\paragraph{The statement.} In a two-dimensional channel at temperature $T$, with sheet density $N_d$ of uncompensated donors of binding energy $E_d$, the sheet density $n$ of conduction electrons in the nondegenerate case is
\begin{equation}
n=\frac{K}{2}\left[\sqrt{1+\frac{4N_d}{K}}-1\right],\qquad
K=\frac{N_c}{g}\,e^{-E_d/kT},\qquad
N_c=\frac{g_sg_v\,m\,kT}{2\pi\hbar^2}.
\label{eq:result}
\end{equation}
Here $k$ is Boltzmann's constant, $g_s=2$ the spin degeneracy, $g_v$ the number of equivalent valleys, $m$ the density-of-states mass of one valley and $g$ the donor degeneracy. All densities are numbers per area.

\paragraph{On the premises.} Six premises carry the derivation.
\begin{enumerate}
\item The channel is in thermal equilibrium, with one Fermi level $E_F$.
\item The conduction electrons occupy one parabolic subband with edge $E_c$.
\item The donors are independent of one another, and each is either empty, with charge $+e$, or holds one electron and is neutral.
\item A donor has one bound level, at $E_D=E_c-E_d$ with $E_d>0$. The energy $E_D$ is that of the occupied donor minus that of the empty one.
\item There are no acceptors and no holes, and no charge from a gate or an interface has to be balanced. Neutrality then reads $n=N_d^+$, where $N_d^+$ is the density of empty donors.
\item The electron gas is nondegenerate, $e^{(E_F-E_c)/kT}\ll1$.
\end{enumerate}

\paragraph{On ``$N_c$'': where the mass comes from.} Let a valley have the masses $m_x$ and $m_y$ along its principal axes. The states with kinetic energy below $\varepsilon$ fill an ellipse in wave-vector space with semi-axes $\sqrt{2m_x\varepsilon}/\hbar$ and $\sqrt{2m_y\varepsilon}/\hbar$. Its area is $2\pi\sqrt{m_xm_y}\,\varepsilon/\hbar^2$. Periodic boundary conditions on a sheet of area $A$ give $A/(2\pi)^2$ wave vectors per unit area of this space. With $g_sg_v$ states for each wave vector, the number of states per area of the sheet is
\begin{equation}
\mathcal N(\varepsilon)=\frac{g_sg_v}{4\pi^2}\,\frac{2\pi\sqrt{m_xm_y}\,\varepsilon}{\hbar^2}
=\frac{g_sg_v\,m\,\varepsilon}{2\pi\hbar^2},\qquad m=\sqrt{m_xm_y}.
\label{eq:count}
\end{equation}
The mass in $N_c$ is therefore the geometric mean of the two principal masses. The derivative $D=d\mathcal N/d\varepsilon=g_sg_vm/(2\pi\hbar^2)$ does not depend on energy, and $N_c=D\,kT$.

\paragraph{On ``nondegenerate'': the step from Fermi to Boltzmann.} Write $\eta=(E_F-E_c)/kT$ and $x=\varepsilon/kT$. Fermi statistics gives
\begin{equation}
n=N_c\int_0^\infty\frac{dx}{1+e^{x-\eta}}
=N_c\Bigl[-\ln\bigl(1+e^{\eta-x}\bigr)\Bigr]_0^\infty
=N_c\ln\bigl(1+e^{\eta}\bigr).
\label{eq:fermi}
\end{equation}
The derivative of the bracketed function is $e^{\eta-x}/(1+e^{\eta-x})$, which equals the integrand, so the antiderivative is right. For $e^\eta\ll1$ the logarithm reduces to its first term, and
\begin{equation}
n=N_c\,e^{\eta}.
\label{eq:boltz}
\end{equation}
The error that this step brings into $n$ is bounded in a later comment.

\paragraph{On ``$g$'': why the donor does not follow the Fermi function.} A donor exchanges electrons with the band, so each of its states has the weight $e^{-(E-NE_F)/kT}$, where $E$ is its energy and $N$ its number of electrons. Count energies from the empty donor and set $y=e^{(E_D-E_F)/kT}$. Let the empty donor have one state and the occupied donor $g$ states. The sum of the weights is
\begin{equation}
Z=1+\frac{g}{y}.
\label{eq:Z}
\end{equation}
The probability that the donor is empty is $1/Z$, hence
\begin{equation}
N_d^+=\frac{N_d}{1+g\,e^{(E_F-E_D)/kT}}.
\label{eq:donor}
\end{equation}
For a single orbital with two spin states, $g=2$. If the two spin states were filled independently, the sum would be $(1+1/y)^2=1+2/y+1/y^2$. Premise 3 removes the last term, which belongs to the doubly occupied donor. What remains is equation \eqref{eq:Z} with $g=2$, and this removal is the reason why a factor $g$ stands before the exponential.

If the empty donor itself has $g_0$ states and the occupied one $g_1$, dividing $Z$ by $g_0$ restores the same form with $g=g_1/g_0$. The quantity $g$ is thus a ratio of occupied to empty states.

\paragraph{On ``$g$'' again: what the valleys do.} The bound electron can inherit the valley degeneracy of the band. Suppose that the $g_v$ valley orbitals of the donor have equal energy and that the empty donor has one state. Then $g=g_sg_v$, and
\begin{equation}
K=\frac{N_c}{g_sg_v}\,e^{-E_d/kT}=\frac{m\,kT}{2\pi\hbar^2}\,e^{-E_d/kT}.
\label{eq:valley}
\end{equation}
Spin and valley factors cancel, because each of them multiplies the free and the bound states alike. If instead one orbital is the sole bound level, $g=g_s=2$ and $K$ keeps the factor $g_v$. At the same $m$, $T$ and $E_d$ the two cases differ by this factor in $K$, so the value of $g$ has to be stated together with $g_v$.

\paragraph{On ``$K$'': how the Fermi level drops out.} The ratio of occupied to empty donors follows from equation \eqref{eq:donor}. With $N_d^0=N_d-N_d^+$ for the occupied ones,
\begin{equation}
\frac{N_d^0}{N_d^+}=g\,e^{(E_F-E_D)/kT}
=g\,e^{(E_F-E_c)/kT}\,e^{(E_c-E_D)/kT}
=g\,\frac{n}{N_c}\,e^{E_d/kT}=\frac{n}{K}.
\label{eq:ratio}
\end{equation}
The third equality uses equation \eqref{eq:boltz} and $E_c-E_D=E_d$. Rearranged, this is a law of mass action,
\begin{equation}
\frac{n\,N_d^+}{N_d^0}=K.
\label{eq:mass}
\end{equation}
It is the equilibrium condition for the reaction in which a neutral donor releases an electron. Neutrality has not been used up to this point. The law therefore also holds when premise 5 is dropped and the other premises are kept. The constant $K$ is a sheet density, and it equals the electron density at which half of the donors are empty.

\paragraph{On the square root: which root, and why.} Now neutrality enters. With $N_d^+=n$ and $N_d^0=N_d-n$, equation \eqref{eq:mass} becomes $n^2=K(N_d-n)$, or
\begin{equation}
n^2+Kn-KN_d=0.
\label{eq:quad}
\end{equation}
The product of the two roots is $-KN_d<0$, so one root is positive and the other negative. A density cannot be negative, and the positive root is
\begin{equation}
n=\frac{-K+\sqrt{K^2+4KN_d}}{2}.
\label{eq:root}
\end{equation}
Taking $K$ out of the square root gives equation \eqref{eq:result}. Multiplying numerator and denominator by $\sqrt{1+4N_d/K}+1$ gives the equivalent form
\begin{equation}
\frac{n}{N_d}=\frac{2}{1+\sqrt{1+4N_d/K}}.
\label{eq:fraction}
\end{equation}
This form avoids the difference of two nearly equal numbers when $N_d\ll K$.

\paragraph{On the limits: what ``incomplete'' means.} Equation \eqref{eq:fraction} shows that the ionised fraction depends on the single ratio $N_d/K$ and falls as this ratio grows. Three cases follow.
\begin{itemize}
\item For $N_d\ll K$, expanding the root gives $n/N_d=1-N_d/K$ to first order. Ionisation is nearly complete.
\item For $K=N_d/2$ the root equals 3, and $n=K=N_d/2$. Half of the donors are ionised.
\item For $N_d\gg K$ the root tends to $2\sqrt{N_d/K}$, and $n$ tends to $\sqrt{KN_d}$.
\end{itemize}
Adding donors lowers the ionised fraction but still raises the electron density, since
\begin{equation}
\frac{\partial n}{\partial N_d}=\frac{1}{\sqrt{1+4N_d/K}}>0.
\label{eq:add}
\end{equation}

How does the electron density pass from nearly complete to weak ionisation as donors are added at fixed $K$? The plot shows $n/K$ from equation \eqref{eq:root} against $N_d/K$, together with the limits $n=N_d$ and $n=\sqrt{KN_d}$. The full result stays below both limits and bends from one to the other around their crossing at $N_d=K$, where it gives $n/K=$ 0.618.

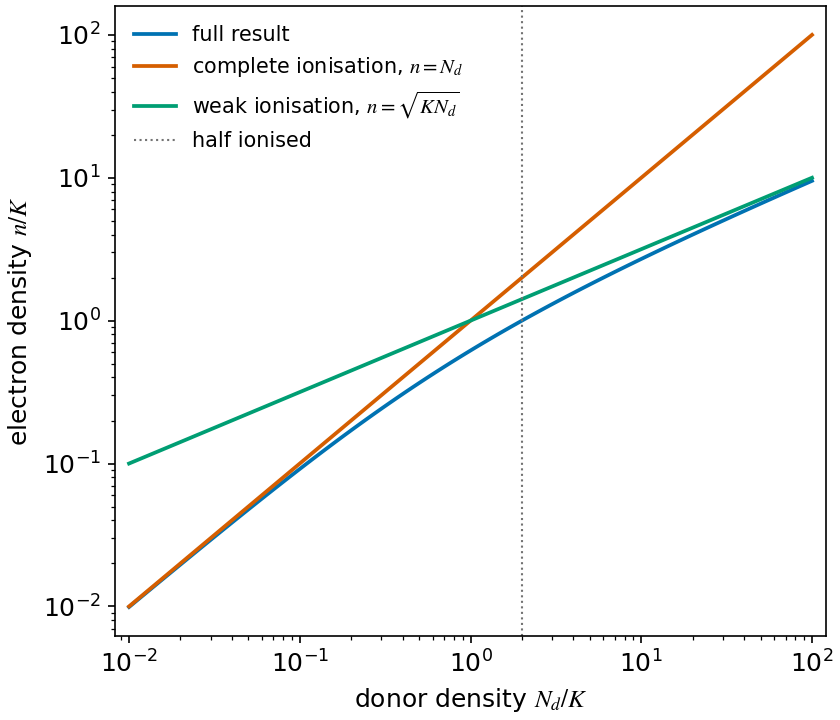

\paragraph{On the slope of an Arrhenius plot.} The slope sought is that of $\ln n$ against $1/kT$. Take the logarithm of $n^2/(N_d-n)=K$ and differentiate at fixed $N_d$:
\begin{equation}
\left(\frac{2}{n}+\frac{1}{N_d-n}\right)dn=d\ln K
\quad\Longrightarrow\quad
\frac{\partial\ln n}{\partial\ln K}=\frac{N_d-n}{2N_d-n}.
\label{eq:logslope}
\end{equation}
Let $m$, $g$ and $E_d$ be independent of temperature, and write $b=1/kT$. Then $K$ is proportional to $b^{-1}e^{-E_db}$, so $-d\ln K/db=E_d+kT$. The apparent activation energy is
\begin{equation}
E_a=-\frac{\partial\ln n}{\partial b}=\frac{N_d-n}{2N_d-n}\,\bigl(E_d+kT\bigr).
\label{eq:Ea}
\end{equation}
For weak ionisation, $n\ll N_d$, it tends to $(E_d+kT)/2$. The term $kT$ comes from the factor $T$ in $N_c$. For nearly complete ionisation, $N_d-n\ll N_d$, the fraction in equation \eqref{eq:Ea} is small, and $E_a$ is small compared with $E_d+kT$.

\paragraph{On ``nondegenerate'' again: a bound on the error.} Drop premise 6, keep the other five, and call the resulting density $n_F$. With $u=n_F/N_c$, equation \eqref{eq:fermi} gives $e^\eta=e^u-1$. The ratio of occupied to empty donors is then
\begin{equation}
\frac{N_d^0}{N_d^+}=g\,e^{E_d/kT}\,(e^u-1)=\frac{n_F}{K_F},\qquad
K_F=K\,\frac{u}{e^u-1}.
\label{eq:KF}
\end{equation}
So $n_F$ obeys equation \eqref{eq:quad} with $K_F$ in place of $K$. The identity $e^u-1=\int_0^u e^t\,dt$ puts $e^u-1$ between $u$ and $ue^u$ for $u>0$. Hence $Ke^{-u}<K_F<K$.

By equation \eqref{eq:logslope} the positive root grows with $K$, and its logarithmic slope lies between 0 and $1/2$. The first property gives $n_F<n$. The second gives $\ln(n/n_F)<\frac12\ln(K/K_F)<u/2<n/(2N_c)$. Together,
\begin{equation}
n\,e^{-n/(2N_c)}<n_F<n.
\label{eq:bound}
\end{equation}
The Boltzmann formula overestimates the density, by a relative amount that is controlled by $n/N_c$. The test of premise 6 can thus be made with the computed $n$ itself.

\paragraph{On the numbers: a model of few-layer SnS$_2$.} Consider a model n-type channel of few-layer SnS$_2$ at 300 K with $E_d=$ 0.08 eV. The remaining parameters are assumed: $m=$ 0.4 electron masses, $g_v=$ 3, $g=$ 2 and $N_d=$ 10¹² cm$^{-2}$. The results below are those of the model.

The effective sheet density of states is $N_c=$ 1.30 × 10¹³ cm$^{-2}$. The Boltzmann factor $e^{-E_d/kT}$ is 0.0453, and so $K=$ 2.93 × 10¹¹ cm$^{-2}$. The donor density is more than twice $K$, which places the channel below half ionisation. Equation \eqref{eq:result} yields
\begin{equation}
n=\frac K2\left[\sqrt{1+\frac{4N_d}{K}}-1\right],
\end{equation}
with the value $n=$ 4.15 × 10¹¹ cm$^{-2}$. The ionised fraction is $n/N_d=$ 0.415.

From equation \eqref{eq:boltz} the Fermi level lies 89.0 meV below the band edge. The apparent activation energy from equation \eqref{eq:Ea} is 39.1 meV, which is smaller than $E_d$.

For the test of premise 6, $n/N_c=$ 0.0320. The bound \eqref{eq:bound} limits the relative overestimate $(n-n_F)/n$ to less than 0.016. Solving the neutrality condition with Fermi statistics gives $n_F=$ 4.12 × 10¹¹ cm$^{-2}$, a relative overestimate of 0.0059.